# The collector RC product of a bipolar transistor: a wrong attempt and its repair

The attempt in Section 2 is **wrong**. It drops the collector capacitance on the contact side of the base although the contact resistance lies in series with it, and so it overestimates $f_{\max}$.

## 1. Model and conventions

Small signals vary as $e^{st}$, with $s=j\omega$ and $\omega=2\pi f$.

**Base network.** A ladder of resistors $r_1,\dots,r_n$ leads from the base terminal B through nodes $1,\dots,n$. Resistor $r_k$ ends at node $k$, and node $n$ is the intrinsic base. A capacitance $C_k$ joins node $k$ to the collector. Write

$$R_k=r_1+\dots+r_k,\qquad R_b=R_n,\qquad C_c=\sum_k C_k .$$

**Intrinsic transistor.** Let $u$ be the voltage of node $n$ relative to the emitter. A capacitance $C_\pi$ lies across $u$, and a current $g_m u$ flows from collector to emitter, with $g_m$ real and constant. The frequency is well above the beta cutoff, so the base conductance $g_m/\beta$ is dropped beside $\omega C_\pi$. Output conductance and the series resistances of emitter and collector are zero. Define

$$x=\frac{\omega C_\pi}{g_m},\qquad a=\frac{1}{1+jx},\qquad \omega_T=2\pi f_T=\frac{g_m}{C_\pi+C_c}. \tag{1}$$

**Gain.** Ground B and count the currents $I_E$ and $I_C$ into the device. The hybrid parameters are defined by $V_E=h_{11}I_E+h_{12}V_C$ and $I_C=h_{21}I_E+h_{22}V_C$. Mason's unilateral gain is

$$U=\frac{|h_{21}+h_{12}|^2}{4\,(\operatorname{Re}h_{11}\operatorname{Re}h_{22}+\operatorname{Im}h_{12}\operatorname{Im}h_{21})}. \tag{2}$$

By Mason's theorem $U$ is the same whichever terminal is common. We define $f_{\max}$ as the intercept of the $1/f^2$ part of the gain curve: $U=(f_{\max}/f)^2$.

**Setting.** Take a three-node model of a silicon double-polysilicon BJT. The resistances and collector junction areas $A_k$ in the table are assumed model parameters, and all numerical results are the model's.

| $k$ | Region | Resistor | $r_k$ (Ω) | $A_k$ (µm²) | $C_k$ (fF) |
|---|---|---|---|---|---|
| 1 | under the polysilicon base contact | contact | 30 | 20 | 8.29 |
| 2 | link | external link | 40 | 5 | 2.07 |
| 3 | under the emitter | intrinsic base | 80 | 5 | 2.07 |

The capacitances are $C_k=\varepsilon_r\varepsilon_0A_k/w$, with an assumed depletion width $w$ = 250 nm and $\varepsilon_r$ = 11.7 for silicon (compiled value, Ioffe Institute). Assume also $g_m$ = 40 mS and $C_\pi$ = 240 fF. Then $C_c$ = 12.4 fF and $f_T$ = 25.2 GHz.

## 2. The attempt (wrong)

**W1.** A capacitor $C$ between the base terminal and the collector adds $j\omega C$ to $h_{22}$ and changes no other parameter. Equation (2) does not contain $\operatorname{Im}h_{22}$, so such a capacitor can be deleted without changing $U$.

**W2.** $C_1$ lies on the contact side, outside both the link resistance and the intrinsic base resistance. Treat it as a terminal capacitor and delete it from the feedback network.

**W3.** Leave the emitter open and apply $V_C$. To first order in the capacitances, currents $j\omega C_kV_C$ enter nodes 2 and 3 and flow to B. They raise the intrinsic base by $j\omega\tau'V_C$, where

$$\tau'=C_2(r_1+r_2)+C_3(r_1+r_2+r_3).$$

With $I_E=0$ we have $u=0$, so the emitter follows the intrinsic base and $h_{12}=j\omega\tau'$.

**W4.** To lowest order $h_{22}$ is imaginary and $h_{21}=-a$, so $\operatorname{Im}h_{21}=x|a|^2$. For $C_c\ll C_\pi$, $x\approx\omega/\omega_T$. Equation (2) gives

$$U\approx\frac{|a|^2}{4\,\omega\tau'\,x|a|^2}\approx\frac{\omega_T}{4\omega^2\tau'} .$$

**W5 (wrong answer).**

$$f'_{\max}=\sqrt{\frac{f_T}{8\pi\tau'}} .$$

In the setting, $\tau'$ = 0.456 ps and $f'_{\max}$ = 46.9 GHz.

## 3. The symptom

**One circuit, two answers.** Let $r_2$ and $r_3$ go to zero. The three nodes merge, and $C_1$, $C_2$, $C_3$ become a single capacitor $C_c$ behind $r_1$.

- The reasoning of W3, applied to this single capacitor, gives $r_1C_c$ = 0.373 ps.
- The formula for $\tau'$ gives $r_1(C_2+C_3)$ = 0.124 ps.

The prediction depends on how one capacitor is divided among three labels. If all of it is called $C_1$, then $\tau'=0$ and $f'_{\max}$ is infinite, with no change to the circuit. A terminal property cannot depend on labels.

**A numerical check.** At 5 GHz the complete network, solved without expansion in Section 5, has $U$ = 57.8. The attempt predicts $U$ = 88.1.

## 4. The faulty line

The fault is in **W2**. Statement W1 holds for a capacitor that ends on the terminal B. The capacitor $C_1$ ends on node 1, and $r_1$ lies between that node and B.

Follow the current $j\omega C_1V_C$ to first order:

1. It reaches the grounded terminal through $r_1$ and raises node 1 by $j\omega C_1r_1V_C$.
2. None of it flows through $r_2$ or $r_3$, so these resistors drop no voltage on its account.
3. Nodes 2 and 3 therefore rise by the same amount as node 1.

The intrinsic base receives the whole voltage across the contact resistance. Lying outside the link removes $r_2$ and $r_3$ from the weight of $C_1$, but leaves $r_1$. The term missing from $\tau'$ is $C_1r_1$.

## 5. The mended derivation

### Transfer resistances

Ground B and remove the capacitors and the transistor. Let $R_{kl}$ be the voltage at node $k$ per unit current injected at node $l$. That current flows through $r_1,\dots,r_l$, and all nodes beyond $l$ sit at the voltage of node $l$. Hence

$$R_{kl}=R_{\min(k,l)} .$$

In particular, the transfer resistance from node $k$ to the intrinsic base is $R_{nk}=R_k$.

### The base network with every capacitor kept

Restore all $C_k$. Apply $V_C$ and inject a current $J$ at node $n$. Superposition gives the node voltages:

$$v_k=R_{kn}J+s\sum_l R_{kl}C_l\,(V_C-v_l). \tag{3}$$

The collector feeds the capacitors with the current $I'=s\sum_lC_l(V_C-v_l)$. The network is linear and reciprocal, so three functions of $s$ describe it:

$$v_n=ZJ+HV_C,\qquad I'=-HJ+YV_C .$$

Iterating (3) in powers of $s$ gives

$$Z=R_b+O(s),\qquad H=s\tau_{cb}+O(s^2),\qquad Y=sC_c-s^2Q+O(s^3),$$

with

$$\tau_{cb}=\sum_kC_kR_k,\qquad Q=\sum_{k,l}C_kR_{kl}C_l . \tag{4}$$

### Attaching the transistor

The emitter current is $I_E=-(g_m+sC_\pi)u$. It follows that $u=-aI_E/g_m$ and $J=-sC_\pi u=(1-a)I_E$. Insert these in $V_E=v_n-u$ and $I_C=g_mu+I'$:

$$h_{11}=(1-a)Z+\frac{a}{g_m},\qquad h_{12}=H,$$

$$h_{21}=-a-(1-a)H,\qquad h_{22}=Y .$$

Then $h_{21}+h_{12}=-a(1-H)$. Since $a=(1-jx)|a|^2$ and $1-a=(x^2+jx)|a|^2$, the factor $|a|^2$ cancels from (2):

$$\frac1U=\frac{4}{|1-H|^2}\Big[\big(g_m^{-1}+x^2\operatorname{Re}Z-x\operatorname{Im}Z\big)\operatorname{Re}Y+x\big(1-\operatorname{Re}H-x\operatorname{Im}H\big)\operatorname{Im}H\Big]. \tag{5}$$

Equation (5), with $Z$, $H$ and $Y$ from the solution of (3), is the gain of the complete network.

### Expansion in the collector capacitances

Take $\omega R_bC_c\ll1$, with no restriction on $x$. In $Z$, $H$ and $Y$ each power of $s$ carries one power of the capacitances and a real coefficient. So $\operatorname{Im}H$ and $\operatorname{Im}Z$ start at first order, while $\operatorname{Re}H$ and $\operatorname{Re}Y=\omega^2Q+\dots$ start at second order. Through second order,

$$\frac1U=4\Big[x\omega\tau_{cb}+\frac{\omega^2Q}{g_m}+x^2\omega^2\big(R_bQ-\tau_{cb}^2\big)\Big].$$

With (1) this becomes

$$\frac1U=\frac{4\omega^2\tau_{cb}}{\omega_T}\,(1-\delta+\eta), \tag{6}$$

where

$$\delta=\frac{C_c\tau_{cb}-Q}{(C_\pi+C_c)\,\tau_{cb}},\qquad \eta=\frac{\omega^2C_\pi^2\,(R_bQ-\tau_{cb}^2)}{g_m(C_\pi+C_c)\,\tau_{cb}} .$$

To bound these terms, let $K_i=\sum_{k\ge i}C_k$ be the capacitance beyond resistor $r_i$. Regrouping (4) by resistors gives

$$\tau_{cb}=\sum_ir_iK_i,\qquad Q=\sum_ir_iK_i^2 .$$

Because $K_i\le C_c$, we have $0\le Q\le C_c\tau_{cb}$, and so $0\le\delta\le C_c/(C_\pi+C_c)$. The Cauchy–Schwarz inequality gives $R_bQ\ge\tau_{cb}^2$, so $\eta\ge0$.

### Result

Well above the beta cutoff, and for $C_c\ll C_\pi$, $\omega R_bC_c\ll1$ and $\eta\ll1$, equation (6) reduces to $U=\omega_T/(4\omega^2\tau_{cb})$. Its intercept is

$$\boxed{\,f_{\max}=\sqrt{\frac{f_T}{8\pi\tau_{cb}}},\qquad \tau_{cb}=\sum_kC_kR_k\,} \tag{7}$$

Each capacitance is weighted by the transfer resistance from its node to the intrinsic base. Equivalently, each resistor multiplies all the capacitance beyond it, so the contact resistance multiplies the whole of $C_c$.

- **Three nodes:** $\tau_{cb}=C_1r_1+C_2(r_1+r_2)+C_3(r_1+r_2+r_3)=\tau'+C_1r_1$.
- **Two-part model:** put $C_{cx}$ behind the external resistance $R_{bx}$, and $C_{ci}$ behind a further intrinsic resistance $R_{bi}$. Then $\tau_{cb}=C_{ci}(R_{bi}+R_{bx})+C_{cx}R_{bx}$.
- **Merged nodes:** for $r_2=r_3=0$, $\tau_{cb}=r_1C_c$ however the capacitance is labelled, and $\delta=\eta=0$. The symptom is gone.
- **Terminal capacitor:** a capacitor on B has zero transfer resistance and adds nothing to $\tau_{cb}$, in agreement with W1.

## 6. Size of the error

The three contributions in the setting are:

| Node | $R_k$ (Ω) | $C_kR_k$ (ps) | Share of $\tau_{cb}$ (%) |
|---|---|---|---|
| 1, contact side | 30 | 0.249 | 35.3 |
| 2, link | 70 | 0.145 | 20.6 |
| 3, intrinsic | 150 | 0.311 | 44.1 |

Node 1 has the smallest transfer resistance but the largest capacitance, and its term exceeds that of the link. The sum is $\tau_{cb}$ = 0.704 ps, and (7) gives $f_{\max}$ = **37.7 GHz**, against the wrong value of 46.9 GHz.

At the same $f_T$,

$$\frac{f'_{\max}}{f_{\max}}=\sqrt{1+\frac{C_1r_1}{\tau'}} . \tag{8}$$

The slip overstates $f_{\max}$ by **24 %** and raises the whole $1/f^2$ line by 1.89 dB.

### Comparison with the complete network

Here $\delta$ = 0.017. At 5 GHz, $\omega R_bC_c$ = 0.059 and $\eta$ = 0.0028. An assumed $\beta$ = 100 puts the beta cutoff $f_T/\beta$ at 0.252 GHz. Restoring $g_m/\beta$ across $C_\pi$ then changes $U$ at 5 GHz by 0.11 %.

| Frequency (GHz) | $U$, attempt | $U$, line of (7) | $U$, complete network (5) |
|---|---|---|---|
| 5 | 88.1 | 57.0 | 57.8 |
| 37.7 | 1.55 | 1 | 0.869 |
| 46.9 | 1 | 0.647 | 0.521 |

In the first row the mended line lies 1.4 % below the complete network. In the other rows the complete network falls below that line, as the growth of $\eta$ with $f^2$ in (6) implies. At $f=f_{\max}$, $\eta$ takes the value $\eta_m$ = 0.161. Setting $U=1$ in (6) gives a quadratic in $f^2$, whose positive root is the unity-gain frequency $f_1$:

$$\Big(\frac{f_1}{f_{\max}}\Big)^2=\frac{2}{1-\delta+\sqrt{(1-\delta)^2+4\eta_m}} .$$

This gives $f_1$ = 35.6 GHz, where the unexpanded equation (5) yields $U$ = 0.995. The mended intercept lies 6.1 % above $f_1$, and the wrong one lies 32 % above it.

Over what range of frequency does each $1/f^2$ line describe the complete network? The plot shows the two lines and the gain (5) against $f$ for the setting of Section 1, with $r_1$ = 30 Ω and $f_T$ = 25.2 GHz. The complete network follows the mended line at low frequency and bends below it as $\eta$ grows, crossing $U=1$ near $f_1$ = 35.6 GHz, while the attempt runs 1.89 dB above the mended line and is too high throughout.

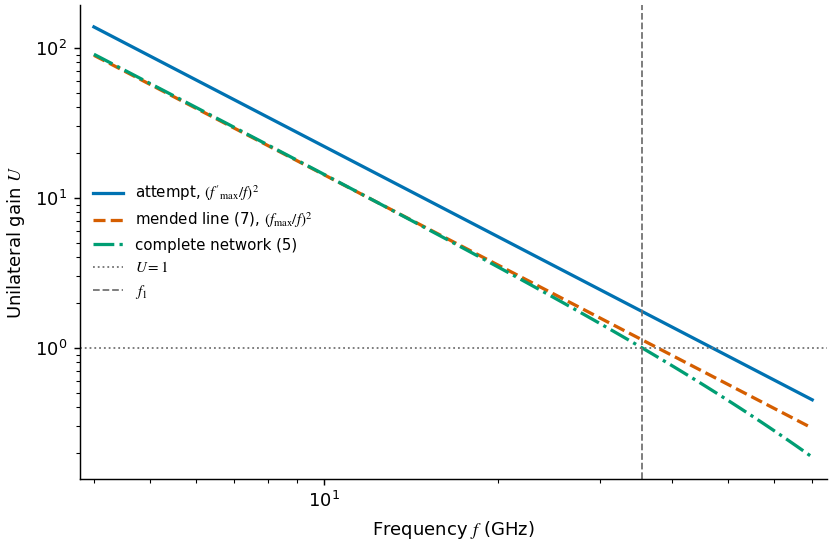

### Dependence on the contact

The error in (8) vanishes for $r_1=0$, the case in which W2 is true, and it rises monotonically with $r_1$. With the other parameters fixed, it is 11 % for an assumed $r_1$ of 10 Ω and 45 % for 100 Ω. When $r_1$ dominates the base resistance, the ratio (8) tends to $\sqrt{C_c/(C_2+C_3)}$ = 1.73.

Finally, let the contact cover the area $A_1$ with a specific contact resistance $\rho_c$, so that $r_1=\rho_c/A_1$. The dropped term is then

$$C_1r_1=\frac{\varepsilon_r\varepsilon_0\,\rho_c}{w},$$

which is independent of $A_1$. Enlarging the contact lowers $\tau'$ and leaves this term unchanged, so it increases the relative error (8).